ENERGY LOSS OF NON-DEGENERATE ELECTRONS TO ACOUSTIC PHONONS IN n-Si

PROBLEM

The lattice of an n-type silicon crystal is at T = 30 K. Its conduction electrons, of density n = 10¹⁴ cm⁻³, have a Maxwellian distribution at T_e = 60 K. They exchange energy with longitudinal acoustic phonons.

Model
- One isotropic parabolic band, E = ħ²k²/2m, with assumed mass m = 0.3 m_e (m_e is the free-electron mass).
- Interaction energy Ξ div u, where u is the lattice displacement. The deformation potential is assumed to be Ξ = 9 eV, without screening.
- Phonons with ω = sq in every direction, in equilibrium at T.
- Assumed mass density ρ = 2300 kg/m³.
- Elastic constant C11 = 165.64 GPa (compiled value, Oses 2018, temperature not stated), used here at T. The longitudinal speed along a cube axis, s = √(C11/ρ), is taken for all directions.

Find
(a) the mean rate −dE/dt at which an electron of energy E loses energy;
(b) the mean loss P per electron, and the loss per volume;
(c) the energy relaxation time τ_E, the momentum relaxation time τ_m and their ratio;
(d) the change in P when the full Bose-Einstein occupation and the phonon energy in the collision are kept.

Conventions: E is measured from the band edge. P > 0 means that energy flows from electrons to lattice. Angle brackets are averages over the Maxwellian at T_e.

SOLUTION

0. Preliminary values

k_BT = 2.59 meV
k_BT_e = 5.17 meV
m = 2.73 × 10⁻³¹ kg
s = √(C11/ρ) = 8490 m/s
ms² = 0.123 meV

Non-degeneracy: for a Maxwellian with two spin states, the occupation at the band edge is

n / [2(mk_BT_e/2πħ²)^(3/2)] = 2.71 × 10⁻⁴.

This is below one thousandth, so final states are taken as empty.

1. Collision rates

In a crystal of volume V, the squared matrix element for a phonon of wavevector q is

|M|² = [Ξ²ħq/(2ρVs)] × N_q for absorption,
|M|² = [Ξ²ħq/(2ρVs)] × (N_q + 1) for emission,

with N_q = 1/[exp(ħsq/k_BT) − 1].

Let θ be the angle between k and q, and let k_s = ms/ħ. Energy conservation gives

absorption: cos θ = −q/2k + k_s/k,
emission: cos θ = q/2k + k_s/k.

For k > k_s, the condition |cos θ| ≤ 1 allows

absorption: 0 < q < 2(k + k_s),
emission: 0 < q < 2(k − k_s).

The golden rule contains (2π/ħ)|M|² and the sum over q. The energy delta function, integrated over cos θ, gives m/(ħ²kq). The rate per interval dq is therefore

[Ξ²m/(4πρsħ²k)] q² dq × (N_q or N_q + 1).

2. Loss of one electron: part (a)

Multiply each rate by the phonon energy ħsq, and count absorption as gain:

dE/dt = [Ξ²m/(4πρħk)] × B,

B = ∫₀^{2(k+k_s)} q³N_q dq − ∫₀^{2(k−k_s)} q³(N_q + 1) dq.

The terms with N_q cancel except in a window of width 4k_s around q = 2k:

B = ∫_{2(k−k_s)}^{2(k+k_s)} q³N_q dq − ∫₀^{2(k−k_s)} q³ dq.

Take the leading order as s → 0 at fixed k, T, Ξ and ρ. Then N_q → k_BT/(ħsq), and

first integral → (2k)² × (k_BT/ħs) × 4k_s = 16k²mk_BT/ħ²,
second integral → (2k)⁴/4 = 4k⁴.

The speed s has cancelled. With k² = 2mE/ħ²,

−dE/dt = [2Ξ²m²k/(πρħ³)] (E − 2k_BT).

The prefactor can be expressed through the scattering rate. At leading order, absorption and emission contribute equally:

1/τ(E) = 2 × [Ξ²m/(4πρsħ²k)] ∫₀^{2k} q² (k_BT/ħsq) dq
= Ξ²mk k_BT/(πρs²ħ³).

Hence

−dE/dt = [2ms²/(k_BT τ(E))] (E − 2k_BT).

An electron with E > 2k_BT loses energy on average; one with E < 2k_BT gains it. The crossover energy here is 2k_BT = 5.17 meV.

3. Average over the Maxwellian: part (b)

The normalised energy distribution is

f(E) dE = [2/√π] (k_BT_e)^(−3/2) √E exp(−E/k_BT_e) dE.

Since k = √(2mE)/ħ, two averages are needed:

⟨E^(3/2)⟩ = (4/√π)(k_BT_e)^(3/2),
⟨E^(1/2)⟩ = (2/√π)(k_BT_e)^(1/2).

Therefore

⟨√E (E − 2k_BT)⟩ = (4/√π)(k_BT_e)^(3/2) (1 − T/T_e),

and

P = 8√2 Ξ²m^(5/2)(k_BT_e)^(3/2) (1 − T/T_e) / (π^(3/2)ħ⁴ρ).

P vanishes at T_e = T, although the single-electron loss vanishes at 2k_BT and the mean energy is (3/2)k_BT. The factor √E in the collision rate gives the faster electrons more weight.

Units: J² kg^(5/2) J^(3/2) / (J⁴ s⁴ kg m⁻³) = kg m² s⁻³ = W.

Insert
Ξ = 1.44 × 10⁻¹⁸ J
k_BT_e = 8.28 × 10⁻²² J
ħ = 1.05 × 10⁻³⁴ J s
1 − T/T_e = 0.500

Result:

P = 6.91 × 10⁻¹² W = 4.31 × 10⁷ eV/s per electron.

The loss per volume is

nP = 691 W/cm³.

Putting the mean energy (3/2)k_BT_e into the single-electron formula would give 2.34 × 10⁷ eV/s. This is smaller than P, so the average has to be taken over the rate, not over the energy alone.

4. Relaxation times: part (c)

Define τ_E by the excess of mean energy over its equilibrium value:

P = (3/2)k_B(T_e − T)/τ_E.

For momentum, use the elastic limit of the collisions. There |M|² is independent of q, because the factor q cancels against N_q → k_BT/(ħsq). All final directions are then equally likely, and the momentum relaxation time at energy E equals τ(E). With a Maxwellian isotropic part of the distribution, the Boltzmann equation in a weak field gives the drift mobility eτ_m/m, where

τ_m = ⟨Eτ⟩/⟨E⟩.

Let k_e = √(2mk_BT_e)/ħ be the wavevector at E = k_BT_e, and τ₁ the scattering time there. Using ρs² = C11,

k_e = 0.202 nm⁻¹,
τ₁ = πħ³C11/(Ξ²mk_e k_BT) = 12.9 ps.

Since τ(E) = τ₁ √(k_BT_e/E), the average is

τ_m = 4τ₁/(3√π) = 9.67 ps.

Writing P in terms of τ₁,

P = [2ms²/(k_BT τ₁)] × (4/√π) k_B(T_e − T),

gives

τ_E = (3√π/16) [k_BT/(ms²)] τ₁ = 89.9 ps.

The ratio is

τ_E/τ_m = (9π/64) k_BT/(ms²) = 9.30.

Neither Ξ nor T_e appears in it. At fixed m and s it grows in proportion to the lattice temperature. In this model, momentum relaxes faster than energy by this factor.

5. Full phonon occupation: part (d)

At q = 2k_e the phonon energy is 2ħsk_e = 2.25 meV, against k_BT = 2.59 meV. The expansion in ħω/k_BT therefore needs a check.

Return to the rates of step 1, without taking s → 0. For a given q,

emission requires k ≥ q/2 + k_s,
absorption requires k ≥ |q/2 − k_s|.

The second condition also covers electrons with k < k_s. The Maxwellian average of 1/k over all k ≥ k₀ is

[2/(√π k_e)] exp(−k₀²/k_e²).

Averaging first over k and then integrating over q gives

P_full = [Ξ²m/(2π^(3/2)ρħk_e)] ∫₀^∞ q³ D(q) dq,

D(q) = (N_q + 1) exp[−(q/2 + k_s)²/k_e²] − N_q exp[−(q/2 − k_s)²/k_e²].

Set q = 2k_e u and κ = k_s/k_e = 0.109. Define

x = ħsq/k_BT = 4κuT_e/T,
y = ħsq/k_BT_e = 4κu.

Then

D = exp(−u² − κ²) sinh[(x − y)/2]/sinh(x/2),

and division by the result of step 3 yields

P_full/P = [2 exp(−κ²)/(1 − T/T_e)] ∫₀^∞ u³ exp(−u²) sinh[(x − y)/2]/sinh(x/2) du.

As κ → 0, the ratio of sinh functions tends to 1 − T/T_e. The integral of u³exp(−u²) is 1/2, so P_full/P → 1, which confirms step 3.

The expression is even in κ: a correction linear in s is absent. Expanding the sinh functions to second order gives

P_full/P ≈ 1 − (κ²/3)(8T_e/T − 1).

For the present data the second-order term lowers P by 5.94 percent. Numerical integration without this expansion gives

P_full/P = 0.944,
P_full = 4.07 × 10⁷ eV/s.

The complete reduction is 5.62 percent.

The full ratio P_full/P is compared with its second-order expansion as the lattice temperature T varies, with T_e = 60 K, m and s held fixed. The two nearly coincide at T = 30 K. Towards low T the expansion falls well below the full ratio and so exaggerates the reduction.

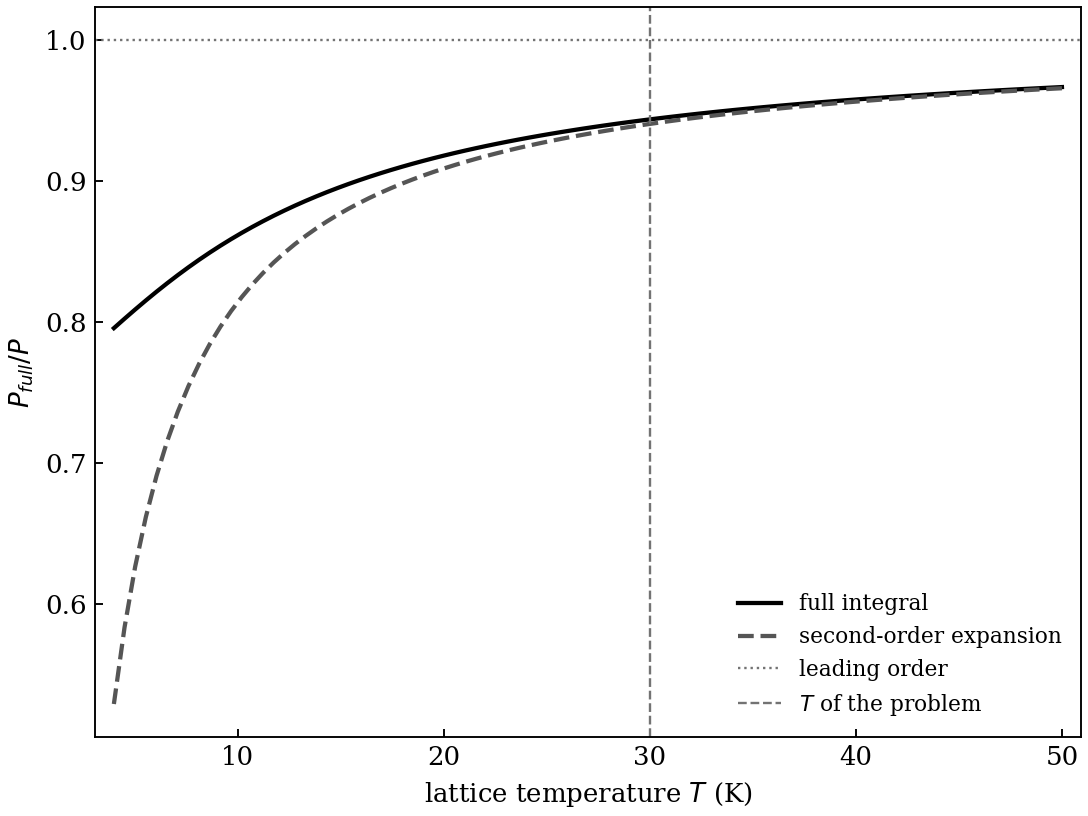

ANSWERS

(a) −dE/dt = [2ms²/(k_BT τ(E))](E − 2k_BT), at leading order in s.

(b) P = 4.31 × 10⁷ eV/s per electron; nP = 691 W/cm³.

(c) τ_E = 89.9 ps; τ_m = 9.67 ps; τ_E/τ_m = 9.30.

(d) P_full = 4.07 × 10⁷ eV/s, lower than P by 5.62 percent.

These values belong to the stated model, with its assumed m, Ξ and ρ.